# Worked problem: freezing a camphene-type melt between silicon fins

Sublimation drying freezes the liquid in a pattern and removes the solid as vapour, so that no liquid meniscus pulls on the fins. For this to work, the melt must freeze inside every gap. The problem below finds how far under the bulk melting point the wafer must be cooled before the solid enters a gap.

## Problem

Long silicon fins of height $H$ = 100 nm and thickness $t$ = 10 nm stand on a rigid floor. The gaps alternate between a narrow width $d_n$ = 16 nm and a wide width $d_w$ = 24 nm. A melt fills the gaps and covers the fins. The wafer is cooled slowly, and the layer above the fins freezes first.

The melt is a model stand-in for camphene. Its four parameters are assumed round values, so the results belong to the model and are not properties of real camphene.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Bulk melting point | $T_m$ | 320 K |
| Heat of fusion per mass | $h_f$ | 20 kJ/kg |
| Density of the solid | $\rho_s$ | 900 kg/m³ |
| Solid–liquid interfacial energy | $\gamma_{sl}$ | 5 mJ/m² |

For silicon, use the compiled elastic constants $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated). The height, length and thickness of each fin lie along cube axes.

Work with these premises:

1. The temperature is uniform, and the material parameters do not depend on it. The frozen melt is incompressible and stores no elastic energy.
2. The liquid stays at ambient pressure and can flow to or from a reservoir, which takes up the volume change on freezing.
3. The liquid wets the walls completely, so a liquid film separates the solid from the silicon. The film's thickness is set to zero in the geometry, and its energy is that of its two interfaces.
4. The interfacial energy is isotropic, and no new crystal nucleates inside a gap.
5. The fins have square top corners and are treated in cross-section. They are rigid in parts (a) to (c).

**(a)** Derive the undercooling $\Delta T = T_m - T$ at which the solid enters a slot of width $d$.

**(b)** Evaluate it for both gaps.

**(c)** The wafer is held at $T_1$ = 311 K. Which gaps freeze, and where does the front stop in the others?

**(d)** Let the fins bend. What undercooling do the narrow gaps then need?

## Solution

### (a) The entry condition

**Driving force.** At $T_m$ the two bulk phases have equal Gibbs energies, so the entropy of fusion per mass is $h_f/T_m$. Freezing a unit mass at temperature $T$ lowers the Gibbs energy by $h_f - T h_f/T_m$. A unit volume of solid has mass $\rho_s$, so the decrease per volume of solid is

$$\Delta g = \rho_s h_f\,\frac{\Delta T}{T_m}. \tag{1}$$

**At the mouth of the slot.** The front spans the two fin corners and bulges into the gap. It forms a circular arc, the shortest curve that encloses a given area. Let $\varphi$ be the half-angle of the arc, running from 0 for a flat front to $\pi/2$ for a semicircle tangent to the walls. The radius $r$, arc length $L$ and bulge area $A$ are

$$r=\frac{d}{2\sin\varphi},\qquad L=2r\varphi,\qquad A=r^2(\varphi-\sin\varphi\cos\varphi).$$

Per unit length of slot, and up to a constant, the free energy is $G=\gamma_{sl}L-\Delta g\,A$. Differentiating at fixed $d$ gives

$$\frac{\mathrm dA}{\mathrm d\varphi}=\frac{d^2(\sin\varphi-\varphi\cos\varphi)}{2\sin^3\varphi},\qquad \frac{\mathrm dL}{\mathrm d\varphi}=\frac1r\,\frac{\mathrm dA}{\mathrm d\varphi},$$

and therefore

$$\frac{\mathrm dG}{\mathrm d\varphi}=\left(\frac{2\gamma_{sl}\sin\varphi}{d}-\Delta g\right)\frac{\mathrm dA}{\mathrm d\varphi}. \tag{2}$$

Since $\tan\varphi>\varphi$ between 0 and $\pi/2$, the area grows with $\varphi$, and the bracket sets the sign. If $\Delta g<2\gamma_{sl}/d$, the front stops at the minimum of $G$, where the bracket vanishes. If $\Delta g>2\gamma_{sl}/d$, the free energy falls all the way to the semicircle.

**Inside the slot.** Now let the semicircular tip advance by a distance $x$. The solid gains the area $xd$ and creates a solid–liquid interface of length $x$ along each wall. The wall–liquid interfaces are unchanged, because the film remains. Hence

$$\frac{\mathrm dG}{\mathrm dx}=2\gamma_{sl}-\Delta g\,d.$$

Both stages thus have the same threshold, $\Delta g=2\gamma_{sl}/d$. With equation (1), the solid enters when the undercooling exceeds

$$\boxed{\Delta T^*(d)=\frac{2\gamma_{sl}T_m}{\rho_s h_f\,d}} \tag{3}$$

This is the Gibbs–Thomson relation for a slot. The factor 2 counts the two walls.

### (b) Thresholds of the two gaps

Convenient unit identities are 1 MJ/m³ = 1 MPa and 1 mJ/m² = 1 MPa·nm. The heat of fusion per volume is

$$\rho_s h_f=(900\ \mathrm{kg/m^3})(20\ \mathrm{kJ/kg})=18\ \mathrm{MPa}.$$

The product of threshold and width is then the same for every slot:

$$\Delta T^*d=\frac{2\,(5\ \mathrm{MPa\,nm})(320\ \mathrm K)}{18\ \mathrm{MPa}}=178\ \mathrm{K\,nm}.$$

| Gap | Width (nm) | $\Delta T^*$ (K) | Entry temperature (K) |
|---|---|---|---|
| Wide | 24 | 7.4 | 312.6 |
| Narrow | 16 | 11.1 | 308.9 |

The wide gaps freeze first on cooling. The narrowest gap sets the temperature needed to freeze the whole pattern.

### (c) Holding at $T_1$

The undercooling is $\Delta T_1$ = 9.0 K, and equation (1) gives $\Delta g$ = 0.506 MPa. Solving equation (3) for the width, the solid enters gaps wider than

$$d_{\min}=\frac{178\ \mathrm{K\,nm}}{9.0\ \mathrm K}=19.8\ \mathrm{nm}.$$

The wide gaps freeze, and the narrow gaps stay liquid. At a narrow mouth, the bracket in equation (2) vanishes when

$$\sin\varphi=\frac{\Delta T_1}{\Delta T^*(d_n)}=0.810.$$

The front stops at $\varphi$ = 54.1°, with radius $r=\gamma_{sl}/\Delta g$ = 9.88 nm. Its tip reaches $r(1-\cos\varphi)$ = 4.08 nm into a gap that is 100 nm deep. A frozen top layer therefore does not show that the pattern has frozen: at $T_1$, every second gap holds liquid beneath it.

### (d) Flexible fins

**Load.** Take the wide gaps as frozen over their full height and the narrow gaps as liquid. Treat each fin as a thin elastic plate with small slopes, clamped at the floor $z=0$.

If a wall of a frozen gap moves outward by $w(z)$, the solid grows into the space gained, fed through the film. The free energy falls by $\Delta g\int_0^H w\,\mathrm dz$, while the interface length along the wall is unchanged to first order in the slope. The solid therefore exerts a uniform pressure $\Delta g$ above ambient, which pushes each fin toward its narrow gap.

**Stiffness.** A long fin has no strain along its length, and a thin plate has no bending stress across its thickness. A vertical strain $\varepsilon$ then produces a thickness strain $-(C_{12}/C_{11})\varepsilon$ and a vertical stress $E'\varepsilon$, where

$$E'=C_{11}-\frac{C_{12}^2}{C_{11}}=141\ \mathrm{GPa}.$$

The plate equation is $Dw''''=\Delta g$, with $D=E't^3/12$. The conditions are $w=w'=0$ at the floor and $w''=w'''=0$ at the top. They give

$$w(z)=\frac{\Delta g\,z^2(6H^2-4Hz+z^2)}{24D},$$

so the top moves by $w(H)=c\,\Delta g$, with the compliance

$$c=\frac{3H^4}{2E't^3}=1.06\ \mathrm{nm/MPa}.$$

**Threshold.** Both neighbouring fins lean inward, so the narrow mouth shrinks to $d_n-2c\,\Delta g$. At entry the front is a semicircle, whose tension acts along the walls and adds no bending load. The entry condition becomes

$$\Delta g\,(d_n-2c\,\Delta g)=2\gamma_{sl}. \tag{4}$$

Cooling reaches the smaller root of this quadratic first. Converting that root with equation (1) gives

$$\Delta T_{\mathrm{flex}}=\frac{2\,\Delta T^*(d_n)}{1+\sqrt{1-\beta}},\qquad \beta=\frac{16\,c\,\gamma_{sl}}{d_n^2}.$$

For rigid fins, $\beta=0$ and equation (3) is recovered. For the given fins,

$$\beta=\frac{16\,(1.06\ \mathrm{nm/MPa})(5\ \mathrm{MPa\,nm})}{(16\ \mathrm{nm})^2}=0.333.$$

The required undercooling rises from 11.1 K to $\Delta T_{\mathrm{flex}}$ = 12.2 K. At that point the pressure on the fins is 0.688 MPa, each top has moved by 0.732 nm, and the mouth is 14.5 nm wide. To freeze every gap, the model wafer must be cooled **below 307.8 K**.

Equation (4) has no real root for $\beta>1$. Since $\beta$ scales as $H^4$, this limit is reached at the height $H\beta^{-1/4}$ = 132 nm for the same thickness and gaps. For taller fins in this model, the solid in the wide gaps squeezes the narrow mouths so far that no undercooling satisfies the entry condition.

The undercooling that the narrow gaps need between flexible fins climbs ever more steeply with fin height, until its curve ends at $H$ = 132 nm and 22.2 K, twice the rigid value. It is plotted for $t$ = 10 nm and $d_n$ = 16 nm, together with the rigid-fin thresholds of the narrow gaps and of the wide gaps ($d_w$ = 24 nm), which do not depend on $H$. For short fins the two narrow-gap curves merge, and equation (3) is enough.

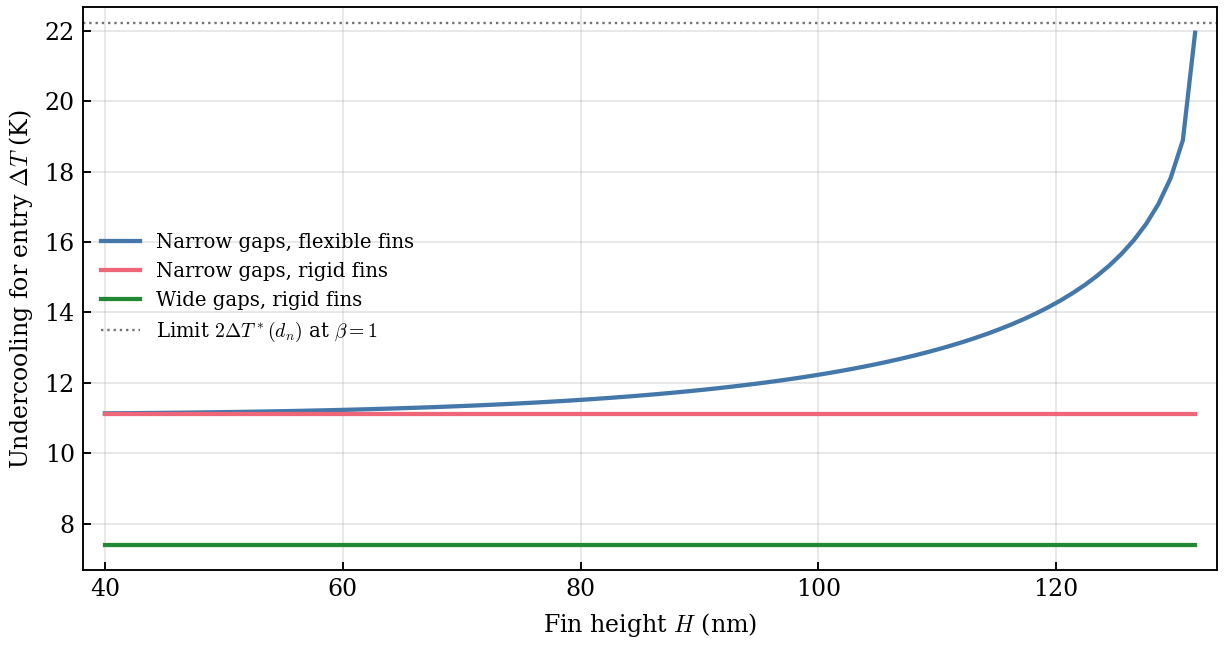

